# Decay of a storage node discharged by field tunnelling

## Question

An n-type storage node of capacitance $C_s$ is charged to the voltage $V_0$ and then isolated. It loses charge through gate-induced drain leakage: where the gate overlaps the node, electrons tunnel from the valence band to the conduction band and stay on the node, while the holes leave to the body. The tunnelling current is

$$I = K F^2 e^{-B/F}, \qquad F = \frac{V - V_c}{d}.$$

Find the field $F(t)$ by two different methods, state what each method assumes, and evaluate the result for a node at 1.1 V with 10 fF.

## Conventions and starting equation

Voltages are measured from the body. The current $I$ is positive when it lowers the node voltage $V$. The gate and body voltages are held fixed. The voltage $V_c$, which contains the gate voltage, is the node voltage at which the model field vanishes, and $d$ is the length that converts voltage into field. The quantities $C_s$, $d$, $V_c$, $K$ and $B$ are constants; all but $V_c$ are positive. The initial field $F_0=(V_0-V_c)/d$ is positive.

With no other current at the node, charge conservation reads $C_s\,dV/dt=-I$. Since $dV = d\,dF$, where the factor $d$ is the length,

$$\frac{dF}{dt} = -\frac{K}{C_s d}\,F^2 e^{-B/F}. \tag{1}$$

Define the rate

$$\lambda = \frac{KB}{C_s d}.$$

The unit of $K$ is A m²/V² and that of $B$ is V/m, so $\lambda$ has the unit 1/s. The result to be proved is

$$e^{B/F(t)} = e^{B/F_0} + \lambda t, \qquad t\ge 0. \tag{2}$$

## Derivation 1: the discharge time as an integral

**Step 1. Separate the variables.** For $F>0$ the right side of (1) is negative, so $F$ falls steadily and each value of the field belongs to one time. Equation (1) gives

$$dt = -\frac{C_s d}{K}\,\frac{e^{B/F}}{F^2}\,dF .$$

The time needed to fall from $F_0$ to $F$ is therefore

$$t = \frac{C_s d}{K}\int_{F}^{F_0}\frac{e^{B/f}}{f^2}\,df. \tag{3}$$

The minus sign has been used to exchange the limits.

**Step 2. Substitute.** Put $w=B/f$. Then $df/f^2=-dw/B$. The lower limit $f=F$ becomes $w=B/F$, and the upper limit $f=F_0$ becomes $w=B/F_0$. Exchanging the limits once more removes the minus sign:

$$t = \frac{C_s d}{KB}\int_{B/F_0}^{B/F} e^{w}\,dw
= \frac{1}{\lambda}\left(e^{B/F}-e^{B/F_0}\right).$$

**Step 3. Solve for the field.** Multiplication by $\lambda$ gives (2), and a logarithm gives

$$F(t)=\frac{B}{\ln\!\left(e^{B/F_0}+\lambda t\right)}. \tag{4}$$

**Step 4. Check the range.** As $F$ goes from $F_0$ down to zero, the time in Step 2 rises continuously from zero to infinity. Every $t\ge0$ thus has one positive field, and the field does not reach zero in a finite time. This completes the first derivation.

## Derivation 2: summing the Taylor series in time

This route evaluates no integral. It finds every time derivative of $B/F$ at $t=0$ and sums the series.

**Step 1. Write the time derivative as an operator.** By the chain rule and (1), a smooth function $g(F)$ changes along the solution as $dg/dt=\mathcal D g$, with

$$\mathcal D = -\frac{\lambda}{B}\,F^2e^{-B/F}\,\frac{d}{dF}.$$

Repeated time derivatives are repeated applications of $\mathcal D$.

**Step 2. Find the first derivative.** Since $d(B/F)/dF=-B/F^2$,

$$\mathcal D\,\frac BF=\lambda e^{-B/F}.$$

**Step 3. Find all higher derivatives.** For a positive integer $n$,

$$\mathcal D\,e^{-nB/F}
=-\frac{\lambda}{B}F^2e^{-B/F}\,\frac{nB}{F^2}\,e^{-nB/F}
=-n\lambda\,e^{-(n+1)B/F}. \tag{5}$$

The claim is

$$\mathcal D^n\,\frac BF=(-1)^{n-1}(n-1)!\,\lambda^n e^{-nB/F}. \tag{6}$$

It holds for $n=1$ by Step 2. If it holds for $n$, then (5) gives

$$\mathcal D^{n+1}\frac BF=(-1)^{n-1}(n-1)!\,\lambda^n(-n\lambda)e^{-(n+1)B/F}
=(-1)^n n!\,\lambda^{n+1}e^{-(n+1)B/F},$$

which is (6) with $n$ replaced by $n+1$. Induction proves the claim.

**Step 4. Sum the series.** Let $x=\lambda t\,e^{-B/F_0}$. Dividing (6), taken at $F=F_0$, by $n!$ and multiplying by $t^n$ gives the term $(-1)^{n-1}x^n/n$. Hence

$$\frac{B}{F(t)}=\frac{B}{F_0}+\sum_{n=1}^{\infty}\frac{(-1)^{n-1}x^n}{n}
=\frac{B}{F_0}+\ln(1+x). \tag{7}$$

The right side of (1) is analytic for $F>0$. Cauchy's theorem for analytic differential equations then makes $F(t)$ analytic, so (7) holds in a neighbourhood of $t=0$.

**Step 5. Extend to all later times.** The solution is analytic as long as it exists with $F>0$, and $\ln(1+x)$ is analytic for all $t\ge0$. Two analytic functions that agree near $t=0$ agree on their whole common interval. If the solution ended at a finite time, $F$ would have to leave every closed interval of positive values. Expression (7) keeps it between two positive bounds up to any finite time, so the solution exists for all $t\ge0$.

**Step 6. Exponentiate.** From (7),

$$e^{B/F(t)}=e^{B/F_0}(1+x)=e^{B/F_0}+\lambda t,$$

which is (2). This completes the second derivation.

## What each route assumes

**Both routes** assume the following:

- $C_s$, $d$, $V_c$, $K$ and $B$ do not change during the discharge.
- The tunnelling current is the one current at the node, and it follows the instantaneous field.
- The initial field is positive.

**Derivation 1** further uses that the current is continuous and positive for $F>0$. This makes the time a continuous, invertible function of the field. It needs no power series.

**Derivation 2** further uses that the rate in (1) is analytic for $F>0$. It relies on Cauchy's theorem and on the uniqueness of analytic continuation. It needs no separation of variables.

The square in the prefactor enters both routes. If $F^2$ is replaced by $F^m$, with the unit of $K$ adjusted, the integral in (3) becomes

$$\int_F^{F_0}\frac{e^{B/f}}{f^m}\,df=B^{1-m}\int_{B/F_0}^{B/F}w^{m-2}e^w\,dw .$$

The extra factor $w^{m-2}$ equals one for $m=2$. In the second route, the first derivative of $B/F$ acquires a factor $F^{m-2}$, which likewise equals one for $m=2$. Law (2) therefore belongs to the quadratic prefactor.

## Voltage, retention time and late decay

Let $I_0$ be the initial current and define

$$\tau=\frac{e^{B/F_0}}{\lambda}=\frac{C_s(V_0-V_c)}{I_0}\,\frac{F_0}{B}.$$

The second form follows from $I_0=KF_0^2e^{-B/F_0}$. Equation (4) then gives the node voltage

$$V(t)=V_c+\frac{V_0-V_c}{1+(F_0/B)\ln(1+t/\tau)}. \tag{8}$$

If the cell can be read down to $V_r$, with $V_c<V_r<V_0$ and $F_r=(V_r-V_c)/d$, its retention time is

$$t_r=\tau\left[\exp\!\left(\frac{B}{F_r}-\frac{B}{F_0}\right)-1\right]. \tag{9}$$

For late times, (2) can be written as

$$\frac BF=\ln(\lambda t)+\ln\!\left(1+\frac{\tau}{t}\right).$$

The last term tends to zero as $t\to\infty$, while $\ln(\lambda t)$ grows without bound. Hence $F\ln(\lambda t)/B\to1$: the late field falls as $B$ divided by the logarithm of $\lambda t$.

## Numerical evaluation

The model node has $V_0$ = 1.1 V and $C_s$ = 10 fF. The assumed parameters are $V_c$ = 0.1 V, $d$ = 10 nm, $B$ = 2 V/nm and $K$ = 0.005 A nm²/V². The exercise sets the read limit at $V_r$ = 0.9 V.

The initial field is 0.100 V/nm, so $B/F_0$ = 20. The initial current is 103 fA, and $\tau$ = 4.85 ms. Equation (8) and the current law give:

| Time (ms) | Node voltage (V) | Current (fA) |
|---:|---:|---:|
| 0 | 1.1 | 103 |
| 1 | 1.091 | 83.9 |
| 10 | 1.047 | 30.2 |
| 100 | 0.967 | 3.58 |
| 1000 | 0.889 | 0.310 |

From (9), the retention time is $t_r$ = 715 ms. Holding the current at its initial value would give $C_s(V_0-V_r)/I_0$ = 19.4 ms. This is shorter because

$$\frac{dI}{dF}=K(2F+B)e^{-B/F}>0,$$

so the true current drops as the node discharges.

The retention time is plotted on a logarithmic scale against the read limit $V_r$, from (9) and from the constant-current estimate, with $V_0$ = 1.1 V, $C_s$ = 10 fF, $V_c$ = 0.1 V, $d$ = 10 nm, $B$ = 2 V/nm and $K$ = 0.005 A nm²/V² held fixed. The two curves nearly meet when $V_r$ is close to $V_0$. As the read limit is lowered, the time from (9) grows by orders of magnitude, while the constant-current estimate rises far less.

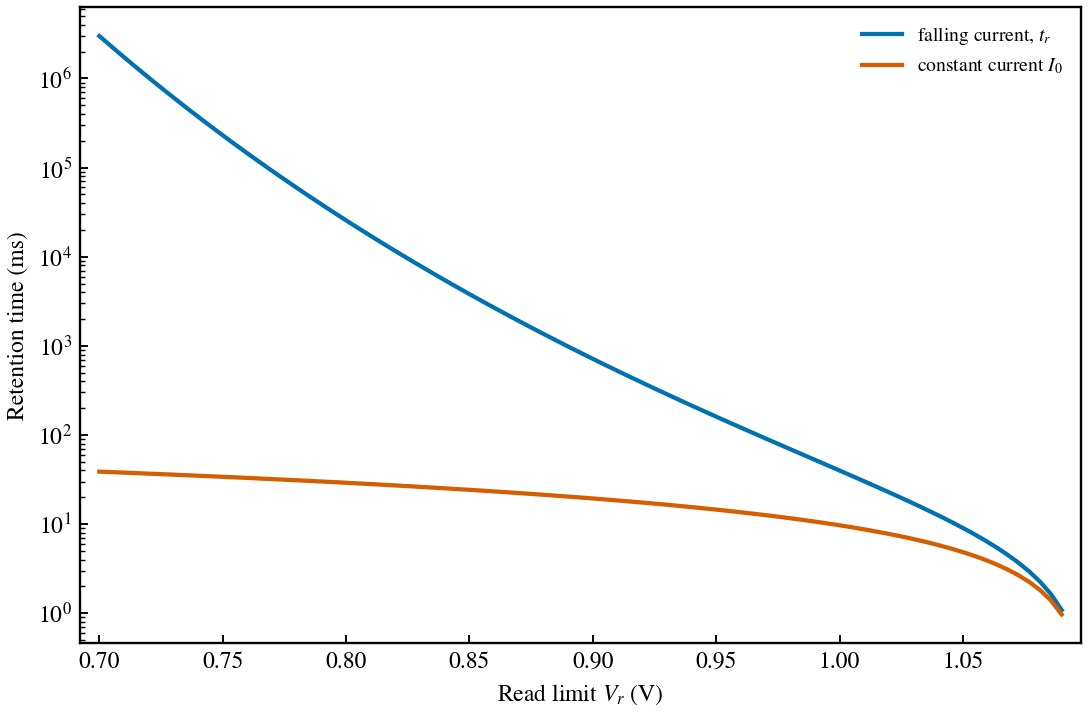

The field halves when $B/F$ has doubled. Equation (2) gives the time for this as $\tau(e^{B/F_0}-1)$ = 2.35 × 10⁶ s. These times are results of the model with its assumed parameters.